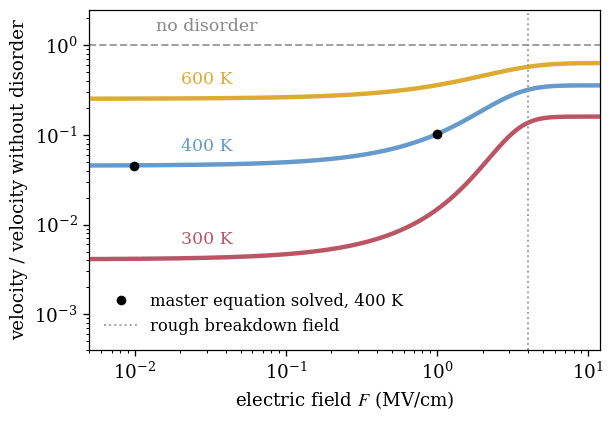

How far does a carrier jump in one hop? The blue 400 K curve contains this length, although neither axis shows a distance. It is calculated for a carrier hopping along an isolated chain with independent Gaussian site energies. Each hop rate varies as $e^{-\Delta/2kT}$, where $\Delta$ is the energy change, field included.

Let $r$ be the plotted ratio and $f=eFa/kT$, with hop length $a$. Between equal-energy sites, backward hops are rarer than forward ones by $e^{-f}$. For this rate law, the same factor weights the slowdown $1/r$ between its two limits:

$$\frac1r=\frac{e^{-f}}{r_0}+\frac{1-e^{-f}}{r_\infty}.$$

The left plateau gives $r_0\approx0.045$. The right one lies beyond the breakdown line, but for this model $r_\infty=r_0^{1/3}\approx0.36$, as the curve confirms. The right-hand black dot, at $F=1$ MV/cm, gives $r\approx0.10$. Inserting it yields $e^{-f}\approx0.37$, so $f\approx0.99$. With $kT/e=0.0345$ V,

$$a=\frac{0.99\times0.0345\ \mathrm{V}}{10^8\ \mathrm{V/m}}\approx0.34\pm0.03\ \mathrm{nm},$$

for reading errors of about 5 % in each ratio.

The chain was built with a spacing of 0.35 nm. Once the rate law and the chain geometry are known, velocities thus return a length that diffraction would normally supply. With laboratory data, the disorder-free reference velocity also depends on $a$, so both must be fitted together.